# Slater's molecular virial theorem

The theorem gives the electronic kinetic energy and the potential energy of a molecule separately, from the total energy and its first derivatives with respect to the nuclear positions.

## Statement

### Conventions and premises

A molecule consists of $N$ electrons of mass $m$ at positions $\mathbf r_i$ and point nuclei of charge $Z_Ae$ clamped at positions $\mathbf R_A$. The symbol $\mathbf r$ stands for all electron positions and $\mathbf X$ for all nuclear positions. Spin labels are suppressed, and scalar products include the sum over them. With $g=e^2/(4\pi\varepsilon_0)$, the Hamiltonian is $\hat H=\hat T+\hat V$, where

$$
\hat T=-\frac{\hbar^2}{2m}\sum_i\nabla_i^2,\qquad
\hat V=g\left[\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}-\sum_{i,A}\frac{Z_A}{|\mathbf r_i-\mathbf R_A|}+\sum_{A<B}\frac{Z_AZ_B}{|\mathbf R_A-\mathbf R_B|}\right].\tag{1}
$$

The expectation values of $\hat T$ and $\hat V$ are written $T$ and $V$, and $E=T+V$. Both $V$ and $E$ include the repulsion between the nuclei, and $T$ contains no nuclear kinetic energy. The gradient with respect to $\mathbf R_A$ is $\nabla_A$. For a diatomic molecule $R=|\mathbf R_1-\mathbf R_2|$, and a prime on a function of $R$ means $d/dR$.

- **P1.** The Hamiltonian is (1): nonrelativistic electrons, clamped nuclei at distinct positions, Coulomb interactions and no external field.
- **P2.** The state $\Psi(\mathbf r;\mathbf X)$ is a normalised eigenfunction of $\hat H$ with eigenvalue $E(\mathbf X)$. Near the geometry considered, $\Psi$ is chosen continuous in norm as a function of $\mathbf X$, and $E$ is differentiable.
- **P3** (for the corollaries). The molecule is diatomic, and P2 holds, with continuous $E'$, on an interval of $R$ that extends to infinity. As $R\to\infty$, $RE'\to0$ and $E\to E_\infty$, the sum of the bound-state energies of two separated atoms or ions.

Under P3, the symbols $\Delta E$, $\Delta T$ and $\Delta V$ denote the value at distance $R$ minus the sum of the values for the two separated fragments.

### Theorem

Under P1 and P2, at any geometry,

$$
2T+V+\sum_A\mathbf R_A\cdot\nabla_AE=0,\tag{2}
$$

and therefore

$$
T=-E-\sum_A\mathbf R_A\cdot\nabla_AE,\qquad V=2E+\sum_A\mathbf R_A\cdot\nabla_AE.\tag{3}
$$

For a diatomic molecule these relations read

$$
\boxed{\,T=-E-R\frac{dE}{dR},\qquad V=2E+R\frac{dE}{dR}\,}\tag{4}
$$

### Corollaries

**1. Equilibrium.** Let $E$ have a minimum at $R_e$ and be twice differentiable there. Define the well depth $D_e=E_\infty-E(R_e)$, which contains no vibrational zero-point energy, and the force constant $k=E''(R_e)$. Then at $R_e$

$$
\Delta T=D_e,\qquad \Delta V=-2D_e,\qquad \frac{dT}{dR}=-R_ek,\qquad \frac{dV}{dR}=R_ek.\tag{5}
$$

**2. Power-law tail.** Let $C\neq0$ and $n>0$ be constants, and suppose that

$$
\Delta E=-\frac{C}{R^n}+\rho(R),\qquad R^n\rho\to0,\quad R^{n+1}\rho'\to0\quad(R\to\infty).\tag{6}
$$

Then, up to terms that vanish faster than $R^{-n}$,

$$
\Delta T=(n-1)\,\Delta E,\qquad \Delta V=(2-n)\,\Delta E.\tag{7}
$$

**3. Integral form.** If $R^2\Delta E\to0$ as $R\to\infty$, then

$$
\int_R^\infty\Delta T(s)\,ds=R\,\Delta E(R),\qquad \int_R^\infty s\,\Delta V(s)\,ds=-R^2\Delta E(R).\tag{8}
$$

**Variational form.** Equations (2) and (3) also hold for a trial function whose energy is stationary with respect to all its parameters, provided these include the scale parameter defined in Step 9.

## Proof

### Step 1. A dilation of the nuclear frame rescales the two operators

Multiply every electronic and nuclear position by the same number $\lambda>0$. Each distance in (1) is multiplied by $\lambda$, so the potential is homogeneous of degree $-1$ in the electronic and nuclear positions taken together. Each second derivative acquires a factor $\lambda^{-2}$ by the chain rule. With $\tilde{\mathbf r}=\lambda\mathbf r$,

$$
\hat V(\lambda\mathbf r;\lambda\mathbf X)=\lambda^{-1}\hat V(\mathbf r;\mathbf X),\qquad \hat T_{\tilde{\mathbf r}}=\lambda^{-2}\hat T_{\mathbf r}.\tag{9}
$$

For $\lambda$ near 1, P2 supplies an eigenfunction at the dilated geometry $\lambda\mathbf X$, which satisfies

$$
\left[\hat T_{\tilde{\mathbf r}}+\hat V(\tilde{\mathbf r};\lambda\mathbf X)\right]\Psi(\tilde{\mathbf r};\lambda\mathbf X)=E(\lambda\mathbf X)\,\Psi(\tilde{\mathbf r};\lambda\mathbf X).
$$

Define

$$
\Phi_\lambda(\mathbf r)=\lambda^{3N/2}\,\Psi(\lambda\mathbf r;\lambda\mathbf X).\tag{10}
$$

The prefactor keeps $\Phi_\lambda$ normalised, because $d^{3N}\tilde r=\lambda^{3N}d^{3N}r$. All electrons are scaled alike, so antisymmetry is preserved. Inserting (9) and (10) into the eigenvalue equation gives

$$
\hat H_\lambda\Phi_\lambda=E(\lambda\mathbf X)\,\Phi_\lambda,\qquad \hat H_\lambda=\lambda^{-2}\hat T+\lambda^{-1}\hat V(\mathbf r;\mathbf X).\tag{11}
$$

The energy of the dilated molecule is thus an eigenvalue of an operator in which the nuclei stay at $\mathbf X$ and $\lambda$ appears in two numerical coefficients. At $\lambda=1$, $\hat H_1=\hat H$ and $\Phi_1=\Psi$.

### Step 2. The derivative of the eigenvalue

By Kato's theorem for finitely many particles with Coulomb interactions, $\hat H_\lambda$ is self-adjoint on the domain of $\hat T$, and $\hat V$ maps that domain into square-integrable functions. A dilation preserves this domain, so both $\Psi$ and $\Phi_\lambda$ belong to it. The operators $\hat T$ and $\hat V$ may therefore be moved from one side of a scalar product of these functions to the other.

Take the scalar product of (11) with $\Psi$, and subtract the identity $\langle\hat H\Psi|\Phi_\lambda\rangle=E(\mathbf X)\langle\Psi|\Phi_\lambda\rangle$. The result is

$$
\left[E(\lambda\mathbf X)-E(\mathbf X)\right]\langle\Psi|\Phi_\lambda\rangle=(\lambda^{-2}-1)\langle\hat T\Psi|\Phi_\lambda\rangle+(\lambda^{-1}-1)\langle\hat V\Psi|\Phi_\lambda\rangle.\tag{12}
$$

As $\lambda\to1$, $\Phi_\lambda$ tends to $\Psi$ in norm, since $\Psi(\mathbf r;\lambda\mathbf X)$ is continuous by P2 and the unitary dilation in (10) acts continuously on square-integrable functions. The three scalar products in (12) then tend to $1$, $T$ and $V$. Divide (12) by $\lambda-1$ and use

$$
\frac{\lambda^{-2}-1}{\lambda-1}=-\frac{\lambda+1}{\lambda^2}\to-2,\qquad \frac{\lambda^{-1}-1}{\lambda-1}=-\frac1\lambda\to-1.
$$

This gives

$$
\left.\frac{dE(\lambda\mathbf X)}{d\lambda}\right|_{\lambda=1}=-2T-V.\tag{13}
$$

Equation (13) is the Hellmann–Feynman theorem for the parameter $\lambda$, since its right side is the expectation value of $\partial\hat H_\lambda/\partial\lambda$ at $\lambda=1$.

### Step 3. Separation of kinetic and potential energy

The energy depends on $\lambda$ through the positions $\lambda\mathbf R_A$, so the chain rule gives

$$
\left.\frac{dE(\lambda\mathbf X)}{d\lambda}\right|_{\lambda=1}=\sum_A\mathbf R_A\cdot\nabla_AE.\tag{14}
$$

Equating (13) and (14) proves (2). Writing $2T+V=E+T$ in (2) gives the first relation of (3), and writing $2T+V=2E-V$ gives the second.

### Step 4. Reduction to internal coordinates

A rigid translation or rotation of the nuclei changes $\hat H$ by a unitary transformation, which leaves its set of eigenvalues unchanged. That set is countable, so the continuous function $E$ cannot vary during the motion. Invariance under translation means $\sum_A\nabla_AE=0$. A shift of the origin by $\mathbf a$ changes the sum in (14) by $-\mathbf a\cdot\sum_A\nabla_AE=0$, so the theorem does not depend on the origin.

Let the geometry be described by independent lengths $\ell_j$ and by angles. A dilation multiplies each length by $\lambda$ and leaves each angle fixed. Evaluating the left side of (14) in these coordinates gives

$$
\sum_A\mathbf R_A\cdot\nabla_AE=\sum_j\ell_j\frac{\partial E}{\partial\ell_j}.
$$

A diatomic molecule has the single length $R$. The sum is then $RE'$, and (3) becomes (4), which completes the proof of the theorem.

### Step 5. The separated fragments

For one nucleus, translation invariance makes $\nabla_AE$ vanish. Equation (3) then gives $T=-E$ and $V=2E$ for each atom or ion. Adding the values of the two fragments in P3 gives

$$
T_\infty=-E_\infty,\qquad V_\infty=2E_\infty.
$$

These are also the limits of (4) as $R\to\infty$, because $RE'\to0$. Subtracting them from (4), and using $E'=(\Delta E)'$, gives

$$
\Delta T=-\Delta E-R\,(\Delta E)',\qquad \Delta V=2\,\Delta E+R\,(\Delta E)'.\tag{15}
$$

The interaction energy $\Delta E(R)$ therefore fixes $\Delta T$ and $\Delta V$ without knowledge of the energies of the fragments.

### Step 6. Equilibrium

At $R_e$ the slope $E'$ vanishes and $\Delta E=-D_e$. Equation (15) gives $\Delta T=D_e$ and $\Delta V=-2D_e$. For $D_e>0$, forming the bond raises the kinetic energy by the well depth and lowers the potential energy by twice that amount.

Differentiating (4) with the product rule gives

$$
T'=-2E'-RE'',\qquad V'=3E'+RE''.\tag{16}
$$

Setting $R=R_e$, $E'=0$ and $E''=k$ gives $T'=-R_ek$ and $V'=R_ek$, which proves Corollary 1. For $k>0$, a small compression raises $T$ and lowers $V$, and the two changes cancel in $E$ to first order. The force constant, a second derivative of $E$, equals the first derivative $T'$ divided by $-R_e$.

### Step 7. The tail and the integral form

Differentiate (6), multiply by $R$, and eliminate $C$ by means of $C/R^n=\rho-\Delta E$:

$$
R\,(\Delta E)'=\frac{nC}{R^n}+R\rho'=-n\,\Delta E+n\rho+R\rho'.
$$

Substitution into (15) gives

$$
\Delta T=(n-1)\,\Delta E-(n\rho+R\rho'),\qquad \Delta V=(2-n)\,\Delta E+(n\rho+R\rho').\tag{17}
$$

The two conditions in (6) make $R^n(n\rho+R\rho')$ tend to zero, which proves Corollary 2. For an attractive tail, $C>0$, the leading term of $\Delta T$ is negative when $n>1$, and that of $\Delta V$ is positive when $n>2$.

By the product rule, (15) can also be written

$$
\Delta T=-\frac{d}{dR}(R\,\Delta E),\qquad R\,\Delta V=\frac{d}{dR}(R^2\Delta E).
$$

Integrate both relations from $R$ to infinity. The terms at the upper limit vanish when $R^2\Delta E\to0$, and the terms at the lower limit give (8), which proves Corollary 3.

### Step 8. Signs outside the minimum

Let the conditions of Corollaries 1 and 3 hold, with $D_e>0$. At $R=R_e$, (8) becomes

$$
\int_{R_e}^\infty\Delta T\,dR=-R_eD_e,\qquad \int_{R_e}^\infty R\,\Delta V\,dR=R_e^2D_e.
$$

The continuous function $\Delta T$ starts at the positive value $D_e$ and has a negative integral, so it changes sign beyond $R_e$. The function $\Delta V$ starts at $-2D_e$ and has a positive weighted integral, so it also changes sign beyond $R_e$.

### Step 9. Variational wavefunctions

Let $\psi(\mathbf r;\mathbf X,p)$ be a normalised trial function with real parameters $p$. Denote its kinetic and potential energies by $t(\mathbf X,p)$ and $v(\mathbf X,p)$, both taken to be differentiable. Introduce a scale parameter $\eta>0$ through

$$
\psi_\eta(\mathbf r;\mathbf X,p)=\eta^{3N/2}\,\psi(\eta\mathbf r;\eta\mathbf X,p).
$$

Changing the integration variable to $\eta\mathbf r$ and using (9) gives the expectation values in this state:

$$
T=\eta^2\,t(\eta\mathbf X,p),\qquad V=\eta\,v(\eta\mathbf X,p),\qquad \mathcal E(\eta,p,\mathbf X)=T+V.\tag{18}
$$

The operator $\eta\,\partial/\partial\eta$ acting on the prefactors $\eta^2$ and $\eta$ produces $2T+V$. Acting on the argument $\eta\mathbf X$, it has the same effect as $\sum_A\mathbf R_A\cdot\nabla_A$ at fixed $\eta$ and $p$. Hence

$$
\eta\,\frac{\partial\mathcal E}{\partial\eta}=2T+V+\sum_A\mathbf R_A\cdot\left(\nabla_A\mathcal E\right)_{\eta,p}.\tag{19}
$$

Suppose that $\mathcal E$ is stationary with respect to $\eta$ and all $p$, at values that depend differentiably on $\mathbf X$, and call the stationary energy $E(\mathbf X)$. The left side of (19) then vanishes. In the total derivative $\nabla_AE$, the changes of $\eta$ and $p$ are multiplied by $\partial\mathcal E/\partial\eta=0$ and $\partial\mathcal E/\partial p=0$, so $\nabla_AE=(\nabla_A\mathcal E)_{\eta,p}$. Equation (19) reduces to (2), which proves the variational form. The argument applies to any potential with the homogeneity (9).

## The dispersion tail

### The exponent

Take two neutral atoms $a$ and $b$ in nondegenerate S ground states, with the $z$ axis pointing from $a$ to $b$. Each electron is assigned to one atom, and the coupling between the atoms is expanded in powers of $1/R$. Exchange, overlap and the higher terms of this expansion are collected in $\rho$, which is assumed to satisfy (6).

Since the atoms are neutral, their charges can be grouped into pairs of one electron and one unit of nuclear charge. Let $\mathbf u_1=(x_1,y_1,z_1)$ and $\mathbf u_2=(x_2,y_2,z_2)$ be the positions of an electron of $a$ and an electron of $b$, each measured from its own nucleus. The two pairs interact with the energy

$$
g\left[\frac1R-\frac1{|R\hat{\mathbf z}-\mathbf u_1|}-\frac1{|R\hat{\mathbf z}+\mathbf u_2|}+\frac1{|R\hat{\mathbf z}+\mathbf u_2-\mathbf u_1|}\right].
$$

Apply the Taylor expansion

$$
\frac1{|R\hat{\mathbf z}+\mathbf u|}=\frac1R-\frac{u_z}{R^2}+\frac{3u_z^2-|\mathbf u|^2}{2R^3}+\dots
$$

to the last three terms. The orders $R^{-1}$ and $R^{-2}$ cancel. At order $R^{-3}$ the terms quadratic in a single electron position cancel as well, and the cross terms leave the dipole–dipole coupling

$$
\hat W=\frac{g\,\hat w}{R^3},\qquad \hat w=\sum\left(x_1x_2+y_1y_2-2z_1z_2\right),\tag{20}
$$

where the sum runs over all choices of one electron from each atom.

The operator $\hat w$ is odd under inversion of either atom about its nucleus, so its expectation value in the uncoupled ground state $|0\rangle$ vanishes. Second-order perturbation theory then gives London's result

$$
\Delta E=-\frac{C_6}{R^6}+\rho,\qquad C_6=g^2\sum_{\nu\neq0}\frac{|\langle\nu|\hat w|0\rangle|^2}{E_\nu-E_0}.\tag{21}
$$

Here $|\nu\rangle$ and $E_\nu$ are the states and energies of the uncoupled pair, and the sum includes the continuum. Every denominator is positive, so $C_6>0$. Corollary 2 with $n=6$ gives the leading terms

$$
\Delta T=5\,\Delta E=-\frac{5C_6}{R^6},\qquad \Delta V=-4\,\Delta E=+\frac{4C_6}{R^6}.\tag{22}
$$

In the dispersion tail the potential energy lies above that of the separated atoms, and the total energy is lowered because the kinetic energy falls by a larger amount.

### Direct evaluation in a two-state model

The factors in (22) can be obtained from expectation values, without use of the theorem, in a model of two one-electron atoms with unit nuclear charge coupled by $\hat W$. This subsection uses atomic units, $\hbar=m=g=1$. The potential $-1/u_1-1/u_2+\hat W$, with $u_i=|\mathbf u_i|$, has the homogeneity (9).

On each atom take the normalised orbitals

$$
s=\left(\eta^3/\pi\right)^{1/2}e^{-\eta u},\qquad p_x=\eta x\,s,\qquad p_y=\eta y\,s,\qquad p_z=\eta z\,s.
$$

The integral $\int_0^\infty u^je^{-2\eta u}\,du=j!/(2\eta)^{j+1}$ gives their matrix elements. Each orbital has kinetic energy $\eta^2/2$. The mean of $1/u$ is $\eta$ for $s$ and $\eta/2$ for each $p$ orbital, and $\langle s|x|p_x\rangle=1/\eta$, with the same value for $y$ and $z$.

Form the two-electron states

$$
|S\rangle=s(1)s(2),\qquad |P\rangle=\frac{p_x(1)p_x(2)+p_y(1)p_y(2)-2p_z(1)p_z(2)}{\sqrt6}.
$$

By parity, $\hat W$ has no diagonal elements in these states, and the one-electron operators have no element between them. The remaining element is

$$
\langle S|\hat W|P\rangle=\frac{1+1+4}{\sqrt6\,\eta^2R^3}=\frac{\sqrt6}{\eta^2R^3}.
$$

For the trial function $\cos\theta\,|S\rangle+\sin\theta\,|P\rangle$, let $V_{\rm at}$ be the mean attraction of the electrons to their own nuclei, so that $V=V_{\rm at}+\langle\hat W\rangle$. Then

$$
T=\eta^2,\qquad V_{\rm at}=-2\eta+\eta\sin^2\theta,\qquad \langle\hat W\rangle=\frac{\sqrt6\,\sin2\theta}{\eta^2R^3}.\tag{23}
$$

These expressions have the form (18), with $\theta$ in the role of $p$. The separated atoms have $\eta=1$ and $\theta=0$, so that $T_\infty=1$, $V_\infty=-2$ and $E_\infty=-1$. We follow the stationary point that tends to these values as $R\to\infty$.

The condition $\partial\mathcal E/\partial\theta=0$ gives $\tan2\theta=-2\sqrt6/(\eta R)^3$, so $\theta=-\sqrt6/(\eta R)^3$ to leading order. The term $\eta\sin^2\theta$ becomes $6/(\eta^5R^6)$, and $\langle\hat W\rangle$ becomes $-12/(\eta^5R^6)$. Therefore

$$
\mathcal E=\eta^2-2\eta-\frac{6}{\eta^5R^6}+O(R^{-12}).
$$

To the same order, the condition $\partial\mathcal E/\partial\eta=0$ reads $2\eta-2+30/(\eta R)^6=0$, with the solution $\eta=1-15/R^6+O(R^{-12})$. Inserting $\eta$ and $\theta$ into (23) gives, to order $R^{-6}$,

$$
\Delta T=-\frac{30}{R^6},\qquad \Delta V_{\rm at}=\frac{30+6}{R^6},\qquad \langle\hat W\rangle=-\frac{12}{R^6}.\tag{24}
$$

The sums are $\Delta V=24/R^6$ and $\Delta E=-6/R^6$. Thus $\Delta T=5\,\Delta E$ and $\Delta V=-4\,\Delta E$, in agreement with (22). In this model the kinetic energy falls because the orbitals expand, $\eta<1$, and the resulting loss of attraction within the atoms exceeds the gain from the coupling between them.

If $\eta$ is instead held at 1, the leading energy is still $-6/R^6$, but (23) gives $\Delta T=0$ and hence $\Delta V=\Delta E$. The left side of (2) then equals $30/R^6$, which is the value of $\eta\,\partial\mathcal E/\partial\eta$, as (19) requires. Two trial functions with the same leading interaction energy can therefore give opposite signs of $\Delta V$.

## Numerical illustration: the dispersion tail of a model Mg₂

Model Mg₂ as two neutral atoms in nondegenerate S ground states that satisfy P1 to P3. For $R$ near and beyond $R_e$, assume the interaction curve

$$
\Delta E=-\frac{C_6}{R^6}+\frac{C_6R_e^6}{2R^{12}}=D_e\,(y^2-2y),\qquad y=\left(\frac{R_e}{R}\right)^6,\qquad D_e=\frac{C_6}{2R_e^6}.\tag{25}
$$

Its minimum lies at $y=1$ and has depth $D_e$. The assumed parameters are $C_6$ = 600 $E_{\rm h}a_0^6$ and $R_e$ = 7.5 $a_0$, where $E_{\rm h}$ is the hartree and $a_0$ the Bohr radius. All the numbers below are results of this model, not measured properties of Mg₂.

The remainder $\rho=D_ey^2$ satisfies (6) with $n=6$. Since $R\,dy/dR=-6y$, one has $6\rho+R\rho'=-6D_ey^2$, and (17) gives

$$
\Delta T=D_e\,(11y^2-10y),\qquad \Delta V=D_e\,(8y-10y^2).\tag{26}
$$

**At the minimum.** The equilibrium distance is 3.97 Å and the well depth is $D_e$ = 45.9 meV. At $y=1$, (26) gives $\Delta T$ = 45.9 meV and $\Delta V$ = −91.7 meV, which are $D_e$ and $-2D_e$. Differentiating (25) twice gives $k=72D_e/R_e^2$ = 3.36 N/m. Differentiating (26) once gives $dT/dR=-72D_e/R_e$ = −832 meV/Å at the minimum, which is $-R_ek$, as (5) states.

**Along the curve.** Equations (25) and (26) give the following values.

| $R/a_0$ | $\Delta E$ (meV) | $\Delta T$ (meV) | $\Delta V$ (meV) | $\Delta T/\Delta E$ | $\Delta V/\Delta E$ |
|---|---|---|---|---|---|
| 7.5 | −45.9 | 45.9 | −91.7 | −1 | 2 |
| 9 | −25.6 | −97.0 | 71.4 | 3.79 | −2.79 |
| 12 | −5.30 | −25.5 | 20.2 | 4.82 | −3.82 |
| 15 | −1.42 | −7.04 | 5.62 | 4.95 | −3.95 |
| 20 | −0.255 | −1.27 | 1.02 | 4.99 | −3.99 |
| 30 | −0.0224 | −0.112 | 0.0896 | 5.00 | −4.00 |

The two sign changes required by Step 8 follow from (26). The kinetic term vanishes at $y=10/11$, or $R$ = 7.62 $a_0$, and the potential term vanishes at $y=4/5$, or $R$ = 7.78 $a_0$. The kinetic term is lowest at $y=5/11$, or $R$ = 8.55 $a_0$, where $\Delta T=-\tfrac{25}{11}D_e$ = −104 meV.

The kinetic and potential terms exchange roles just beyond the minimum: the binding comes from the lower potential energy at $R_e$, but from the lower kinetic energy at all distances beyond 7.78 $a_0$. The figure shows $\Delta E$ from (25) and $\Delta T$ and $\Delta V$ from (26) against $R$, for $C_6$ = 600 $E_{\rm h}a_0^6$ and $R_e$ = 7.5 $a_0$. Towards the tail the two terms largely cancel, and each is several times larger in magnitude than their sum $\Delta E$.

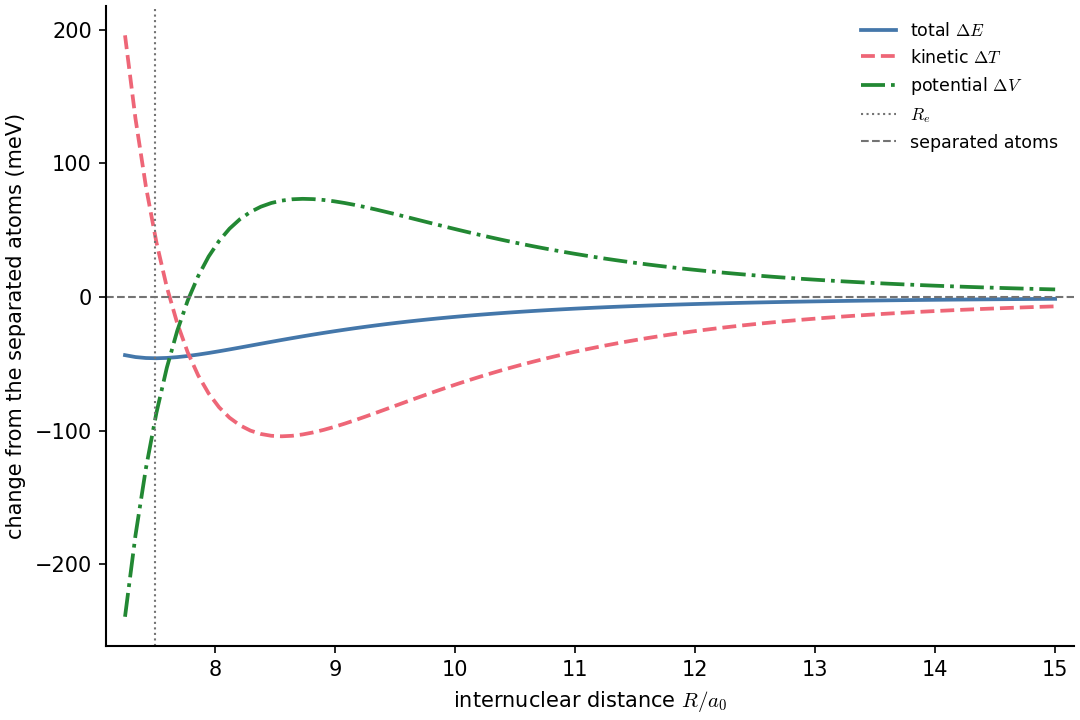

**In the tail.** Dividing (26) by (25) gives

$$
\frac{\Delta T}{\Delta E}=5-\frac{6y}{2-y},\qquad \frac{\Delta V}{\Delta E}=-4+\frac{6y}{2-y}.
$$

The ratios tend to $5$ and $-4$ as $y\to0$, in agreement with (22). The first lies within one part in a hundred of its limit when $6y/(2-y)\le1/20$, that is, for $R\ge$ 14.9 $a_0$. At $R$ = 20 $a_0$ the model's binding of 0.255 meV is the difference between a fall of 1.27 meV in kinetic energy and a rise of 1.02 meV in potential energy.